\section*{Flat at room temperature, bowed when warm}

Cancelling the layer stresses of a coating at room temperature does not by itself keep the substrate flat at other temperatures. The attempt below assumes that it does, and its answer is \textbf{wrong}.

\subsection*{Premises and the curvature formula}

A free circular substrate of radius $R$ and thickness $h_s$ carries uniform, perfectly bonded layers of thickness $h_i$ on one face. Each material is isotropic and linearly elastic, with a constant biaxial modulus $M=E/(1-\nu)$ and a constant expansion coefficient $\alpha$. Here $E$ is Young's modulus and $\nu$ is Poisson's ratio. The temperature is uniform, the layer stresses $\sigma_i$ are equibiaxial, and gravity and edge effects are left out. Deflections are small compared with $h_s$, and the coating is thin:
\begin{equation}
\sum_i h_i\ll h_s,\qquad \eta=\frac{\sum_i M_ih_i}{M_sh_s}\ll 1 .
\end{equation}
Tension is positive. The coordinate $z$ runs from the substrate midplane toward the coating, and the curvature $\kappa$ is positive when the coated face is concave.

The coating exerts a force per unit width $F=\sum_i\sigma_ih_i$ at $z=h_s/2$. With the elastic strain of the substrate written as $\varepsilon_0-\kappa z$, the net force and the net moment vanish when
\begin{equation}
M_sh_s\varepsilon_0+F=0,\qquad -\frac{M_sh_s^3}{12}\,\kappa+\frac{Fh_s}{2}=0 .
\label{eq:balance}
\end{equation}
The curvature and the sag $\delta$, the height of the rim relative to the centre, follow:
\begin{equation}
\kappa=\frac{6\sum_i\sigma_ih_i}{M_sh_s^2},\qquad \delta=\frac{\kappa R^2}{2}.
\label{eq:stoney}
\end{equation}

\subsection*{The model stack}

Take 20 pairs of oxide layers A and B, standing for the SiO$_2$ and Ta$_2$O$_5$ of a laser mirror. One model substrate stands for the fused silica mirror blank and a second for a semiconductor wafer. The number of pairs and all entries in the table are assumed, so the results belong to these models and not to the named materials.

\begin{center}
\begin{tabular}{lcccc}
\hline
 & $M$ (GPa) & $\alpha$ (ppm/K) & Thickness & $R$ (mm)\\
\hline
Layer A & 90 & 0.5 & 180 nm & \\
Layer B & 180 & 4.0 & 130 nm & \\
Mirror blank & 90 & 0.5 & 3 mm & 25\\
Wafer & 180 & 3.0 & 775 $\mu$m & 150\\
\hline
\end{tabular}
\end{center}

The total thicknesses of the two oxides are $t_A=3.6$ $\mu$m and $t_B=2.6$ $\mu$m. At room temperature, $T_0=293$ K, layer A has an assumed stress $\sigma_{A0}=-130$ MPa on either substrate. The stress $\sigma_{B0}$ is taken to be adjustable by the deposition at fixed modulus and expansion coefficient. We want the sag after a temperature rise $\Delta T=T-T_0=50$ K.

\subsection*{The wrong attempt}

\textbf{Step 1.} Choose the stress of B to cancel the force of A at $T_0$:
\begin{equation}
F(T_0)=\sigma_{A0}t_A+\sigma_{B0}t_B=0 .
\label{eq:trim}
\end{equation}
This requires $\sigma_{B0}=180$ MPa, and each oxide then carries a force of magnitude 468 N/m.

\textbf{Step 2.} Argue that the stresses were fixed during deposition, so that a balanced stack stays balanced:
\begin{equation}
F(T)=F(T_0)=0\qquad\text{(wrong)}.
\label{eq:slip}
\end{equation}

\textbf{Step 3.} Insert this force in Eq.~\eqref{eq:stoney}:
\begin{equation}
\kappa(T)=0,\qquad \delta(T)=0\quad\text{at every }T\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}

\subsection*{The symptom}

No expansion coefficient appears in the argument, so it should hold for any choice of them. Try it on a single layer that is free of stress at $T_0$ and has $\alpha_f\ne\alpha_s$. That layer satisfies $F(T_0)=0$, and Eq.~\eqref{eq:slip} declares it free of stress at every temperature. By Eq.~\eqref{eq:balance} the substrate is then unstressed as well.

Two unstressed bodies expand freely, here by strains $\alpha_f\Delta T$ and $\alpha_s\Delta T$. These strains differ, yet the bond requires them to be equal at the interface. The attempt therefore contradicts its own premise of bonded layers.

\subsection*{The faulty line}

The fault is Eq.~\eqref{eq:slip}. Step 1 fixes the value of the function $F(T)$ at one temperature, and Step 2 treats this as if it had also fixed the slope. Equation~\eqref{eq:stoney} remains valid, but it needs the stresses at the temperature at which the curvature is wanted.

\subsection*{The mended derivation}

On heating, each layer undergoes the same change of in-plane strain as the substrate surface. That change consists of the thermal strain $\alpha_s\Delta T$ and the change of the elastic surface strain. From Eq.~\eqref{eq:balance}, the elastic surface strain is
\begin{equation}
\varepsilon_0-\frac{\kappa h_s}{2}=-\frac{4F}{M_sh_s}.
\end{equation}
Its contribution to a change $\Delta F$ of the coating force is $-4\eta\,\Delta F$, which we drop under the premise $\eta\ll1$. The factor $4\eta$ is 0.012 for the mirror and 0.023 for the wafer.

Of the imposed strain $\alpha_s\Delta T$, the part $\alpha_i\Delta T$ is the layer's own free expansion. The remainder is elastic, so
\begin{equation}
\sigma_i(T)=\sigma_{i0}+M_i(\alpha_s-\alpha_i)\Delta T .
\label{eq:stress}
\end{equation}
A layer that expands more than its substrate thus moves toward compression on heating. Multiplying by $h_i$ and summing gives
\begin{equation}
F(T)=F_0+S\,\Delta T,\qquad F_0=\sum_i\sigma_{i0}h_i,\qquad S=\sum_iM_i(\alpha_s-\alpha_i)h_i ,
\end{equation}
and the curvature becomes
\begin{equation}
\kappa(T)=\frac{6\,(F_0+S\,\Delta T)}{M_sh_s^2}.
\label{eq:right}
\end{equation}
A linear function vanishes over an interval when both its intercept and its slope vanish, and not otherwise. Flatness over an elastic range with constant properties therefore takes two conditions:
\begin{equation}
\boxed{\;\sum_i\sigma_{i0}h_i=0\qquad\text{and}\qquad\sum_iM_i(\alpha_s-\alpha_i)h_i=0\;}
\label{eq:both}
\end{equation}
The first gives flatness at $T_0$, and the second makes the curvature independent of temperature, or athermal. The deposition stresses do not enter $S$. If $S\ne0$, adjusting them moves the flat point $T_0-F_0/S$ and leaves the slope unchanged. Conversely, a part that is flat at two distinct temperatures in the range satisfies both conditions.

\subsection*{The size of the error}

The attempt predicts zero sag, so its error is the whole thermal sag. With $F_0=0$, this sag and the temperature excursion that uses up a tolerance $\delta_{\max}$ are
\begin{equation}
\delta=\frac{3SR^2\Delta T}{M_sh_s^2},\qquad |\Delta T|_{\max}=\frac{M_sh_s^2\,\delta_{\max}}{3|S|R^2}.
\end{equation}
For the rise of 50 K the two models give the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
 & Mirror & Wafer\\
\hline
$S$ (N\,m$^{-1}$K$^{-1}$) & $-1.64$ & $0.342$\\
$F$ (N/m) & $-81.9$ & $17.1$\\
$\kappa$ (km$^{-1}$) & $-0.607$ & $0.949$\\
$\delta$ ($\mu$m) & $-0.190$ & $10.7$\\
\hline
\end{tabular}
\end{center}

The coated face of the mirror turns convex, with a sag of magnitude 190 nm. That is 3.8 times a specified tolerance of 50 nm, which is met within 13 K of $T_0$. On the wafer, the tension gained by A outweighs the compression gained by B, and the coated face turns concave. A tolerance of 5 $\mu$m is met there within 23 K of $T_0$.

How quickly does a stack balanced at $T_0$ bow out of tolerance? The plot shows $\delta/\delta_{\max}$ against $\Delta T$ for $F_0=0$, with $\delta_{\max}=50$ nm for the mirror and 5 $\mu$m for the wafer. Both lines meet the zero sag of the wrong attempt only at $\Delta T=0$, and their opposite slopes carry them out of the tolerance band at $|\Delta T|=13$ K for the mirror and 23 K for the wafer.

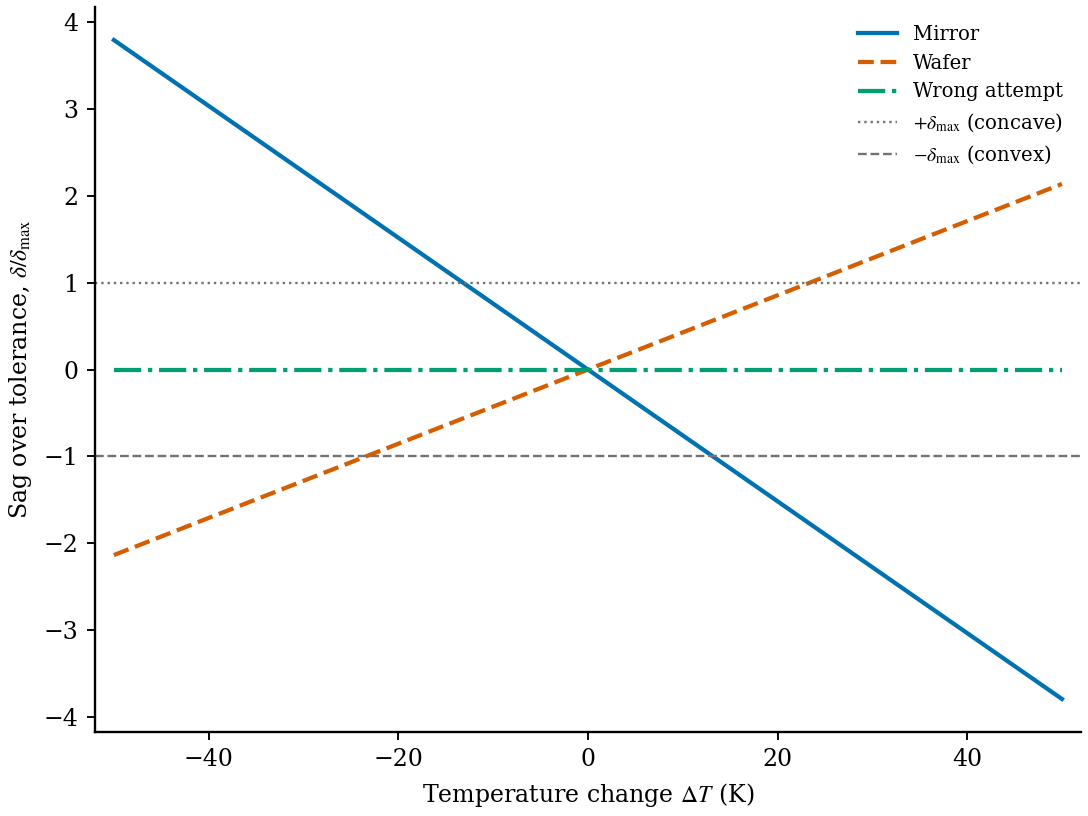

\subsection*{Meeting both conditions}

For two materials with $\alpha_B\ne\alpha_s$, the second condition in Eq.~\eqref{eq:both} fixes the thickness ratio, and the first then fixes the stress:
\begin{equation}
\frac{t_B}{t_A}=\frac{M_A(\alpha_s-\alpha_A)}{M_B(\alpha_B-\alpha_s)},\qquad \sigma_{B0}=-\sigma_{A0}\,\frac{t_A}{t_B}.
\end{equation}
The ratio is positive when $\alpha_s$ lies strictly between $\alpha_A$ and $\alpha_B$. The model wafer meets this requirement with $t_B/t_A=1.25$. Keeping A unchanged, each B layer must be 225 nm thick and carry 104 MPa at $T_0$.

The model mirror has $\alpha_A=\alpha_s<\alpha_B$, so $S$ is negative for any positive $t_B$, and no thickness ratio compensates it. A coating on the back face, with force $F_b$ at $z=-h_s/2$, adds $-F_bh_s/2$ to the moment in Eq.~\eqref{eq:balance}, giving
\begin{equation}
\kappa=\frac{6\,(F-F_b)}{M_sh_s^2}.
\end{equation}
An identical stack with the same stresses at $T_0$ has $F_b(T)=F(T)$, and so keeps the mirror flat throughout the elastic range.